\section*{Three resistors that reproduce a mismatched cable}

A matching network at 2 MHz feeds a remote oxygen plasma coil through a cable of length $l=3$ m. The coil reflects most of the wave that reaches it. What fraction of the power entering the cable reaches the coil terminals?

\subsection*{1. Conventions and the model}

Phasors are peak values with time factor $e^{j\omega t}$, and the mean power into a port is $\tfrac12\mathrm{Re}(VI^*)$. The cable has a real characteristic impedance $Z_0$. A wave amplitude falls by $e^{-u}$ in one pass, where $u=\alpha l$ and $\alpha$ is the amplitude attenuation per length. The load is $Z_L=zZ_0$ with $z=r+jx$ and $r>0$. Its reflection magnitude is
\begin{equation}
G=\left|\frac{z-1}{z+1}\right| .
\end{equation}

The model is a T of three resistors: a series arm $pZ_0$, a shunt resistor $Z_0/\sinh u$, and a second series arm $pZ_0$, with
\begin{equation}
p=\tanh\frac{u}{2}.
\end{equation}

\textbf{Predict.} If $z=1$, what does the source see, and how much power gets through?

\subsection*{2. Solve the circuit}

Let $I_2$ be the load current. The voltage across the shunt resistor is $(p+z)Z_0I_2$, so the input current is
\begin{equation}
I_1=I_2+(p+z)\sinh u\,I_2=(\cosh u+z\sinh u)\,I_2 ,
\end{equation}
because $p\sinh u=\cosh u-1$. Adding the drop across the first arm gives
\begin{equation}
\frac{V_1}{Z_0}=pI_1+(p+z)I_2=(\sinh u+z\cosh u)\,I_2 ,
\end{equation}
because $p(1+\cosh u)=\sinh u$ and $1+p\sinh u=\cosh u$.

\textbf{Check your prediction.} For $z=1$ these give $V_1/I_1=Z_0$ and $I_2/I_1=e^{-u}$. The source sees $Z_0$, and the fraction $e^{-2u}$ of the power gets through, as on the matched cable.

\subsection*{3. The efficiency}

The load receives $\tfrac12 rZ_0|I_2|^2$. The net input power is
\begin{equation}
P_{\rm in}=\frac{Z_0|I_2|^2}{2}\left[r\cosh 2u+\frac{1+|z|^2}{2}\sinh 2u\right].
\end{equation}
Therefore
\begin{equation}
\frac1\eta=\frac{P_{\rm in}}{P_{\rm load}}=\cosh 2u+K\sinh 2u,\qquad K=\frac{1+|z|^2}{2r}.
\end{equation}

\textbf{Predict.} Two loads have different resistance and reactance but the same $G$. Do they have the same efficiency?

From the definition of $G$, $1-G^2=4r/|z+1|^2$ and $1+G^2=2(1+|z|^2)/|z+1|^2$. Hence
\begin{equation}
K=\frac{1+G^2}{1-G^2},
\end{equation}
and the answer is yes. Inserting $K$ and writing the hyperbolic functions as exponentials gives
\begin{equation}
\boxed{\;\eta=\frac{(1-G^2)\,e^{-2\alpha l}}{1-G^2e^{-4\alpha l}}\;}
\end{equation}

\subsection*{4. Put in numbers}

The following values are assumed for the model: $Z_0=50\ \Omega$, $\alpha=0.004\ \mathrm{m^{-1}}$, and a plasma-loaded coil with series resistance 0.5 $\Omega$ and inductance 2 $\mu$H. The resistance includes everything that dissipates power beyond the coil terminals. The coil reactance is 25.1 $\Omega$, so $G=0.9842$.

\textbf{Predict.} With a matched load this cable would deliver 97.6\% of its input power. Will it deliver more or less than half to the coil?

For a net input of 1000 W, the circuit equations give this budget:

\begin{center}
\begin{tabular}{lrr}
\hline
Element & Resistance & Power (W)\\
\hline
Input series arm & 0.300 $\Omega$ & 239.7\\
Shunt resistor & 4.17 k$\Omega$ & 121.2\\
Output series arm & 0.300 $\Omega$ & 239.6\\
Coil terminals & 0.5 $\Omega$ & 399.4\\
\hline
\end{tabular}
\end{center}

The efficiency is 39.9\%, less than half. The boxed formula gives the same value.

Why can so small a one-way loss do this? Since $\cosh 2u\ge1$ and $\sinh 2u\ge2u$,
\begin{equation}
\frac1\eta\ge 1+2\alpha l\,\frac{1+G^2}{1-G^2}.
\end{equation}
Whenever the second term exceeds 1, the line absorbs more than half the power. Here that term is 1.50. For any fixed $\alpha l>0$ it grows without bound as $G\to1$, so $\eta\to0$.

Setting $\eta=\tfrac12$ gives the crossover for $e^{2u}<2$:
\begin{equation}
G_{1/2}^2=\frac{e^{2u}(2-e^{2u})}{2e^{2u}-1}.
\end{equation}
For this line $G_{1/2}=0.9763$, and the coil lies above it.

$G$ is varied in the plot of the efficiency $\eta$, with $\alpha=0.004\ \mathrm{m^{-1}}$ and $l=3$ m held fixed. The curve falls ever more steeply as $G$ rises and reaches zero at $G=1$. Between the crossover and the coil, a change in $G$ of only 0.008 lowers the efficiency from one half to 39.9\%.

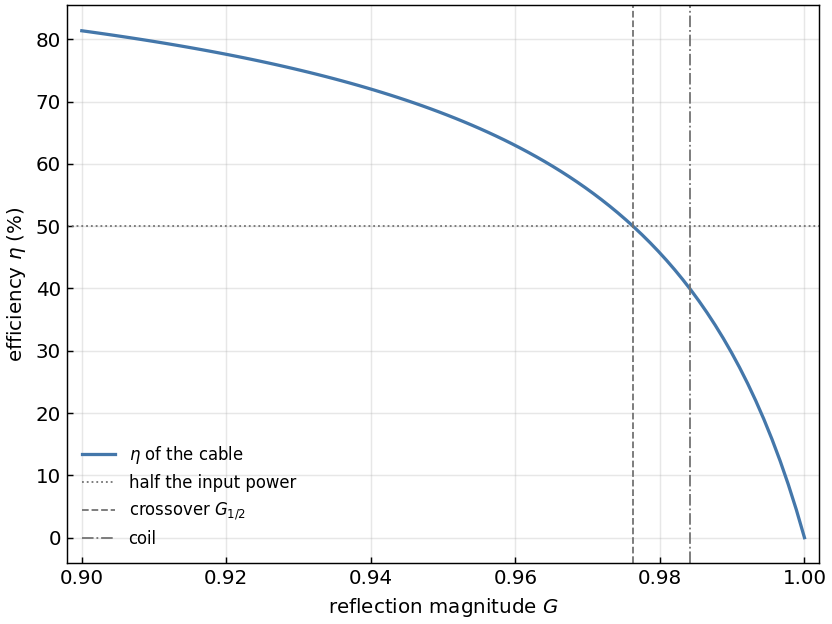

\subsection*{5. Compare with the full cable}

The T has no propagation delay. The cable does.

\textbf{Predict.} Does the delay change the efficiency?

Let the cable have series resistance $R'$, inductance $L'$, shunt conductance $G'$ and capacitance $C'$ per length, with $R'/L'=G'/C'$. Then $Z_0=\sqrt{L'/C'}$ is real, $R'=\alpha Z_0$ and $G'=\alpha/Z_0$. Let $P_+$ be the forward power at the load. The forward power at the input is $P_+e^{2u}$, and the reflected power returning there is $G^2P_+e^{-2u}$. With real $Z_0$ the net power is their difference, so
\begin{equation}
\eta=\frac{P_+(1-G^2)}{P_+\left(e^{2u}-G^2e^{-2u}\right)},
\end{equation}
which is the boxed result. The delay changes the phases of the waves and leaves these powers alone. The cable is thus equivalent to the T followed by a lossless line of the same $Z_0$, which preserves both $G$ and the net power.

The waves also show where the power goes. To deliver 399 W, the forward wave must arrive at the coil with 12.7 kW. The small fractional losses act on this large forward power and on the reflected power, not on the delivered power alone.

\subsection*{6. One last prediction}

Replace the T by a single series resistor $sZ_0$ with $s=e^{2u}-1$. For $z=1$ its efficiency is $1/(1+s)=e^{-2u}$, the same matched loss as before. Will it also reproduce the mismatched result?

Now the efficiency is
\begin{equation}
\eta_s=\frac{r}{r+s}.
\end{equation}
For the coil this is 29.2\%. Next take the load $1/z$, which reverses the sign of the reflection coefficient and keeps $G$. Its normalized resistance is $r/|z|^2$, and the efficiency becomes 62.0\%. One value of $G$ now gives two efficiencies.

The single resistor responds to current alone. The T and the cable with $R'/L'=G'/C'$ also have shunt loss, which responds to voltage. That balance keeps $Z_0$ real and lets $G$ and $\alpha l$ determine the efficiency for every load phase.